# Water Trapped at a Silicon Interface: Is It All Consumed?

## Result and conventions

Bare silicon is bonded to thermal oxide. The bond plane initially holds $n$ water molecules per area. Water reacts on the bare silicon side alone:

$$\mathrm{Si + 2\,H_2O \rightarrow SiO_2 + 2\,H_2}.$$

Let $N_{ox}$ be the number of SiO₂ formula units per volume of the new oxide. Two water molecules make one formula unit and two H₂ molecules. If all the water reacts, the new oxide thickness and the H₂ yield per area are

$$d_0=\frac{n}{2N_{ox}},\qquad h_0=n .$$

**Assumption examined:** all the water reacts.

## Where it enters

Let $u(t)$ be the unreacted water per area after an anneal of duration $t$. The reacted amount is $n-u$, so stoichiometry gives

$$d=\frac{n-u}{2N_{ox}},\qquad h=n-u .$$

- Setting $u=0$ gives the result above.
- With $u>0$, both yields fall by the same fraction $u/n$.
- The ratio $h/d=2N_{ox}$ does not contain $u$. It holds at any stage of the reaction.

In the model below, the thermal oxide stores water. A molecule that diffuses into it has to return to the bond plane before it can react.

## Model for the unreacted water

Let $x$ be the depth into the thermal oxide, measured from the bond plane, and $C(x,t)$ the concentration of dissolved water. Premises:

1. The bond gap is closed and stores no water. All $n$ molecules start in the oxide at $x=0$.
2. Water diffuses with constant diffusivity $D$.
3. The reaction is irreversible and consumes water at the rate $kC(0,t)$ per area, with constant $k$.
4. The thermal oxide is treated as a half-space. Its finite thickness is checked below.
5. The new oxide adds no diffusion resistance. This premise is relaxed below.

For $x>0$,

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}.$$

Take the Laplace transform in time, with variable $s$. The solution that decays with depth is

$$\hat C=A\,e^{-x\sqrt{s/D}} .$$

The water supplied at $x=0$ either reacts or diffuses inward:

$$n=kA+\sqrt{sD}\,A\quad\Rightarrow\quad A=\frac{n}{k+\sqrt{sD}} .$$

Integration over depth gives

$$\hat u=A\sqrt{\frac{D}{s}}=\frac{n}{\sqrt s\,\left(\sqrt s+k/\sqrt D\right)} .$$

The inverse transform is

$$\frac{u}{n}=f(z)=e^{z^2}\operatorname{erfc}(z),\qquad z=k\sqrt{\frac{t}{D}} .$$

The corresponding concentration is

$$\frac{C}{n}=\frac{e^{-x^2/4Dt}}{\sqrt{\pi Dt}}-\frac{k}{D}\,e^{kx/D+k^2t/D}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+k\sqrt{\frac tD}\right).$$

It satisfies the diffusion equation, the boundary condition $D\,\partial C/\partial x=kC$ at $x=0$ for $t>0$, and $du/dt=-kC(0,t)$.

## First correction

Write the unreacted share as an integral:

$$f(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2zy}\,dy .$$

For $y\ge 0$, $1-y^2\le e^{-y^2}\le 1$. Integrating these bounds gives

$$\frac{1}{\sqrt\pi\,z}\left(1-\frac{1}{2z^2}\right)\le f(z)\le\frac{1}{\sqrt\pi\,z}.$$

For large $z$ the leading term is therefore $f\simeq 1/(\sqrt\pi z)$, and

$$\boxed{\,d\simeq\frac{n}{2N_{ox}}\left[1-\frac1k\sqrt{\frac{D}{\pi t}}\right],\qquad h\simeq n\left[1-\frac1k\sqrt{\frac{D}{\pi t}}\right]\,}$$

In the half-space model, full consumption is the limit $t\to\infty$. The leading correction falls as $t^{-1/2}$: halving it takes four times the anneal time.

## Size in the bonded stack

Conditions of the exercise:

- trapped water $n$ = 3 × 10¹⁵ cm⁻²
- thermal oxide thickness $L$ = 1000 nm

Assumed model parameters, constant during the anneal:

- $N_{ox}$ = 2.3 × 10²² cm⁻³
- $D$ = 1 nm²/s
- $k$ = 0.2 nm/s

Full consumption would give $d_0$ = 0.652 nm and $h_0$ = 3 × 10¹⁵ cm⁻². The shortfalls below use the full function $f(z)$.

| $t$ (s) | $z$ | $f(z)$ (%) | $1/(\sqrt\pi z)$ (%) | Missing oxide (nm) | Missing H₂ (cm⁻²) |
|---|---|---|---|---|---|
| 900 | 6 | 9.28 | 9.40 | 0.0605 | 2.78 × 10¹⁴ |
| 3600 | 12 | 4.69 | 4.70 | 0.0306 | 1.41 × 10¹⁴ |
| 14400 | 24 | 2.35 | 2.35 | 0.0153 | 7.05 × 10¹³ |

After 3600 s, the model gives an oxide thickness of 0.622 nm and an H₂ yield of 2.86 × 10¹⁵ cm⁻². Both are 4.69 % below the full-consumption values.

The full function $f(z)$ is compared with its leading term $1/(\sqrt\pi z)$ as the anneal time varies, with $D$ = 1 nm²/s and $k$ = 0.2 nm/s held fixed. At short times the leading term is far too large and even exceeds the whole amount of trapped water. At long times the two curves merge.

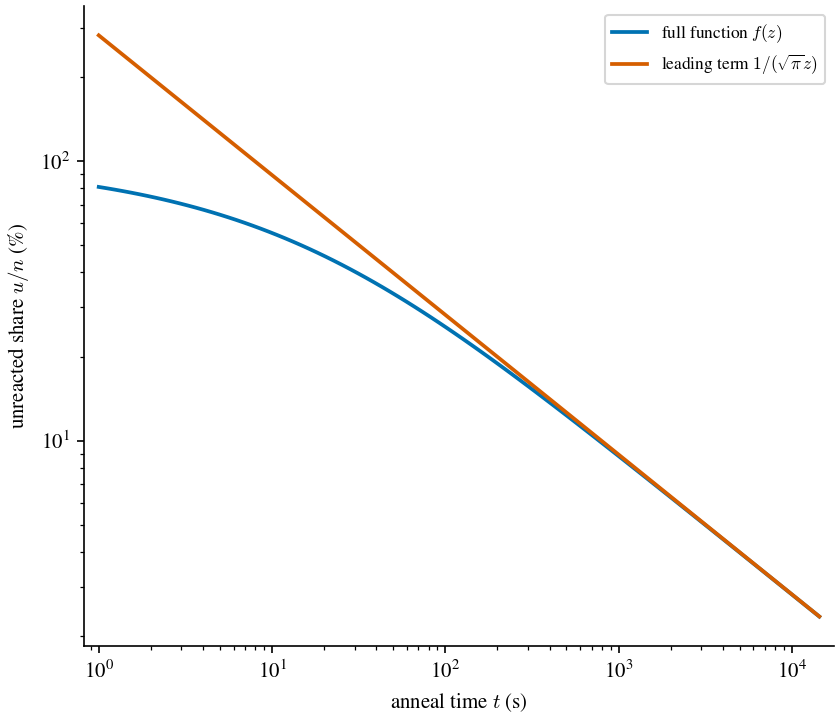

**Anneal time for a chosen shortfall.** Since $f\le 1/(\sqrt\pi z)$, a share no larger than $f_*$ is ensured by

$$t_*=\frac{D}{\pi k^2f_*^2}.$$

For $f_*$ = 3 %, this gives $t_*$ = 8840 s.

## Two checks on the premises

**Finite thermal oxide.** Treat diffusion as random paths starting at $x=0$. Paths that never reach $x=L$ are unaffected by the far side. Without reaction, the share beyond $L$ in a half-space is $\operatorname{erfc}(L/2\sqrt{Dt})$. Of the paths that have reached $L$ by time $t$, at least half lie beyond it at $t$. Reaction can only reduce the number that reach $L$. Hence the finite thickness changes $u/n$ by at most

$$2\operatorname{erfc}\!\left(\frac{L}{2\sqrt{Dt}}\right).$$

This bound grows with $t$. At the longest time in the table it is 7.6 × 10⁻⁹.

**Resistance of the new oxide.** Let the new layer have thickness $d$ and the same $D$, with quasi-steady flow and no storage of its own. If $C_s$ is the concentration at the silicon surface, the flux is

$$J=\frac{D\,[C(0,t)-C_s]}{d}=kC_s
\quad\Rightarrow\quad
J=\frac{C(0,t)}{1/k+d/D}.$$

Since $d\le d_0$, the effective rate constant lies between $k$ and

$$k'=\frac{1}{1/k+d_0/D}.$$

A lower rate constant leaves more water unreacted. At 3600 s the unreacted share therefore lies between 4.69 % and 5.29 %. The upper value uses $k'$ throughout the anneal.

## Summary

- Stoichiometry fixes the yields per reacted water molecule; the anneal fixes how many molecules react.
- Water stored in the thermal oxide lowers the oxide and H₂ yields by the same fraction.
- For $z\gg1$ that fraction is $\sqrt{D/(\pi t)}/k$ under premises 1–5.